# Current-DLTS amplitude and collected charge: a 4H-SiC Schottky diode

## Problem

A model Schottky diode on n-type 4H-SiC is held at 300 K. A filling pulse leaves every electron trap full. At $t=0$ the reverse bias is restored and then kept constant. The traps in the depleted layer emit their electrons, and a transient current flows in the external circuit.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 300 K | given |
| Reverse bias | $V_R$ | 10 V | given |
| Contact area | $A$ | 1 mm² | given |
| Net space-charge density with full traps | $N_0$ | 10¹⁶ cm⁻³ | given |
| Trap density | $N_t$ | 10¹⁴ cm⁻³ | given |
| Integration window | $t_w$ | 100 ms | given |
| Built-in voltage | $V_{bi}$ | 1.5 V | assumed |
| Relative permittivity | $\varepsilon_r$ | 10 | assumed |
| Trap depth below the conduction band | $E_t$ | 0.65 eV | assumed |
| Emission prefactor, for electrons and holes | $\nu$ | 3 × 10¹² s⁻¹ | assumed |
| Band gap | $E_g$ | 3.26 eV | compiled value, Deguchi 2016 |

The source of the band gap states no temperature; the model uses the value at 300 K. The constants are $q$ = 1.602 × 10⁻¹⁹ C, $\varepsilon_0$ = 8.854 × 10⁻¹² F/m and $k_B$ = 8.617 × 10⁻⁵ eV/K.

**Tasks**

1. Derive the transient current and its time integral.
2. Calculate the initial current, the total charge and the charge collected within $t_w$.
3. Find the error that the dilute-trap formula makes in the total charge.
4. A second diode has the same $A$, $N_0$, $V_{bi}$, $V_R$ and $\varepsilon_r$, but unknown traps. Its transient starts at 500 pA and integrates to 12 pC. Find its trap density and emission rate.

## Premises and signs

- The depth $x$ runs from the metal at $x=0$ to the edge of the depleted layer at $x=W$. The layer has a uniform positive charge density $qN$ and an abrupt edge. Beyond the edge the field is zero.
- All traps in the layer are full at $t=0$ and share one emission rate, independent of depth and field.
- Emitted electrons cross the edge in a time much shorter than the emission time, and none is recaptured in the layer.
- The band bending $\psi=V_R+V_{bi}$ stays constant. There is no voltage drop outside the layer.
- The steady leakage current has been subtracted. The transient carries no electrons across the metal interface.
- The current $i$ is positive in the reverse direction, which is from the semiconductor to the metal inside the diode.

## Solution

### Step 1: trap occupancy

With electron emission at rate $e_n$ and hole emission at rate $e_p$, the density $n_t$ of filled traps obeys

$$\frac{dn_t}{dt}=-e_n n_t+e_p(N_t-n_t).$$

The model rates are

$$e_n=\nu\exp\left(-\frac{E_t}{k_BT}\right),\qquad e_p=\nu\exp\left(-\frac{E_g-E_t}{k_BT}\right).$$

They give $e_n$ = 36.1 s⁻¹ and $e_p/e_n$ = 1.2 × 10⁻³³. Hole emission is therefore dropped, which replaces the final occupancy $e_p/(e_n+e_p)$ by zero. What remains is

$$n_t(t)=N_t\exp(-e_nt).$$

Each emitted electron leaves one more positive elementary charge behind. This holds for a donor-like trap, which goes from neutral to positive, and for an acceptor-like trap, which goes from negative to neutral. In both cases

$$N(t)=N_0+N_t\left[1-\exp(-e_nt)\right],\qquad \frac{dN}{dt}=N_te_n\exp(-e_nt).$$

### Step 2: width at constant bias

Write $\varepsilon=\varepsilon_r\varepsilon_0$. Gauss's law gives a field of magnitude $qN(W-x)/\varepsilon$, directed towards the metal. Its integral over the layer is the band bending:

$$\psi=\int_0^W\frac{qN(W-x)}{\varepsilon}\,dx=\frac{qNW^2}{2\varepsilon},
\qquad W=\sqrt{\frac{2\varepsilon\psi}{qN}}.$$

Since $\psi$ is fixed, the layer shrinks as $N$ grows.

### Step 3: current in the external circuit

The metal carries the charge that balances the layer, $Q_m=-qANW$. No transient conduction current crosses the interface, so $Q_m$ changes through the external circuit alone, and $i=-dQ_m/dt$. Inserting $W$ gives

$$i=qA\frac{d(NW)}{dt}
=qA\frac{d}{dt}\sqrt{\frac{2\varepsilon\psi N}{q}}
=\frac{qAW(t)}{2}\frac{dN}{dt}.$$

With the emission law from Step 1,

$$i(t)=\frac{qAW(t)N_te_n}{2}\exp(-e_nt).$$

No expansion in the trap density has been made so far. Let $W_0$ be the width at $t=0$ and $r=N_t/N_0$. Then

$$W(t)=\frac{W_0}{\sqrt{1+r\left[1-\exp(-e_nt)\right]}}.$$

For dilute traps, $r\ll1$, the width is replaced by $W_0$ to leading order:

$$\boxed{i(t)=\frac{qAW_0N_te_n}{2}\exp(-e_nt)},\qquad
\boxed{Q=\int_0^\infty i\,dt=\frac{qAW_0N_t}{2}}.$$

The units agree: C · m² · m · m⁻³ = C for the charge, and a further factor s⁻¹ gives C/s = A for the current.

### Step 4: where the factor one half comes from

The half is an average over depth. To see this, add a thin sheet of positive charge $\delta s$ per area at depth $x$, as left behind by emission there. The band bending is the first moment of the charge density $\rho$:

$$\psi=\frac{1}{\varepsilon}\int_0^W x'\rho(x')\,dx'.$$

At constant $\psi$, the edge must move by $\delta W$ such that

$$x\,\delta s+qNW\,\delta W=0,\qquad \delta W=-\frac{x\,\delta s}{qNW}.$$

The charge per area that passes through the external circuit is

$$\delta s+qN\,\delta W=\left(1-\frac{x}{W}\right)\delta s.$$

A trap next to the metal thus contributes a full elementary charge, and a trap at the edge contributes nothing. For uniform traps the mean weight is

$$\frac1W\int_0^W\left(1-\frac{x}{W}\right)dx=\frac12.$$

This reproduces the half in $Q$.

### Step 5: numbers for the first diode

The band bending is $\psi$ = 10 V + 1.5 V = 11.5 V. The width formula with $N=N_0$ then gives

$$W_0=\sqrt{\frac{2\varepsilon_r\varepsilon_0\psi}{qN_0}},$$

so $W_0$ = 1.13 µm.

The charge and current follow in turn:

- Charge of all electrons initially held in the layer: $qAW_0N_t$ = 18.1 pC.
- Total collected charge: $Q=qAW_0N_t/2$ = **9.03 pC**.
- Initial current: $i(0)=e_nQ$ = 36.1 s⁻¹ × 9.03 pC = **326 pA**.

A finite window collects

$$Q_w=\int_0^{t_w}i\,dt=Q\left[1-\exp(-e_nt_w)\right].$$

For $t_w$ = 100 ms the exponent is $e_nt_w$ = 3.61, and $Q_w$ = **8.79 pC**. Dividing $Q_w$ by the bracket restores the total charge.

### Step 6: error of the dilute formula

The total charge can also be found without expansion. It is the change of $qANW$ between $N=N_0$ and $N=N_0+N_t$:

$$Q_{\text{full}}=qAN_0W_0\left(\sqrt{1+r}-1\right)=\frac{qAW_0N_t}{1+\sqrt{1+r}}.$$

The relative excess of the dilute formula is therefore

$$\frac{Q}{Q_{\text{full}}}-1=\frac{\sqrt{1+r}-1}{2}\approx\frac r4.$$

Here $r$ = 0.0100 and the excess is **0.249 %**. The initial current needs no such correction, because $W(0)=W_0$.

Trap density $N_t$ runs from zero to $N_0$ in the plot of the total charge, with $N_0$ = 10¹⁶ cm⁻³, $\psi$ = 11.5 V, $A$ = 1 mm² and $\varepsilon_r$ = 10 held fixed. The dilute formula rises as a straight line, while the full result bends below it because the layer shrinks during emission. At $N_t=N_0$ the dilute charge is too large by 20.7 %.

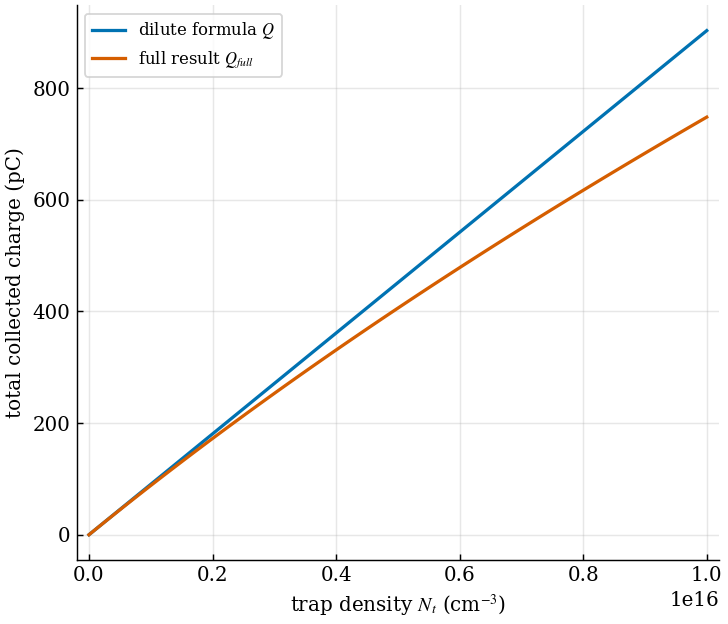

**Check through the capacitance.** Take a test signal so fast that the trap occupancy does not follow it. At fixed $N$, differentiating $|Q_m|=A\sqrt{2\varepsilon qN\psi}$ with respect to $\psi$ gives

$$C=\frac{\varepsilon A}{W},\qquad |Q_m|=2C\psi.$$

At constant bias the collected charge is then

$$Q_{\text{full}}=2\psi\,(C_\infty-C_0),$$

where $C_0$ and $C_\infty$ are the capacitances before and after emission. The model gives $C_0$ = 78.535 pF and $C_\infty$ = 78.927 pF. The right-hand side is 9.009 pC, and the formula for $Q_{\text{full}}$ gives 9.009 pC.

### Step 7: traps in the second diode

The width $W_0$ is the same as before, since it depends on $\psi$, $\varepsilon$ and $N_0$. The dilute formulas invert to

$$N_t=\frac{2Q}{qAW_0},\qquad e_n=\frac{i(0)}{Q}.$$

The second relation contains neither the area nor the width. With the readings,

- $N_t$ = 1.329 × 10¹⁴ cm⁻³,
- $e_n$ = 500 pA / 12 pC = 41.67 s⁻¹.

The inversion also works without the dilute limit. Define the dimensionless charge

$$s=\frac{Q_{\text{full}}}{qAN_0W_0}=\sqrt{1+r}-1.$$

Squaring $1+s=\sqrt{1+r}$ gives $r=2s+s^2$, hence

$$N_t=\frac{2Q_{\text{full}}}{qAW_0}\left(1+\frac s2\right),\qquad
e_n=\frac{i(0)}{Q_{\text{full}}}\,\frac{1}{1+s/2}.$$

The measured charge is $Q_{\text{full}}$, so $s$ = 0.00664. The corrected results are **$N_t$ = 1.333 × 10¹⁴ cm⁻³** and **$e_n$ = 41.53 s⁻¹**. The correction raises the trap density and lowers the emission rate by the same factor, so their product still reproduces the measured initial current.

## Results

| Quantity | Value |
|---|---|
| First diode, initial current | 326 pA |
| First diode, total charge, dilute formula | 9.03 pC |
| First diode, charge within the window | 8.79 pC |
| First diode, excess of the dilute charge | 0.249 % |
| Second diode, trap density | 1.333 × 10¹⁴ cm⁻³ |
| Second diode, emission rate | 41.53 s⁻¹ |

The values belong to the model diode with its assumed permittivity, built-in voltage and trap parameters.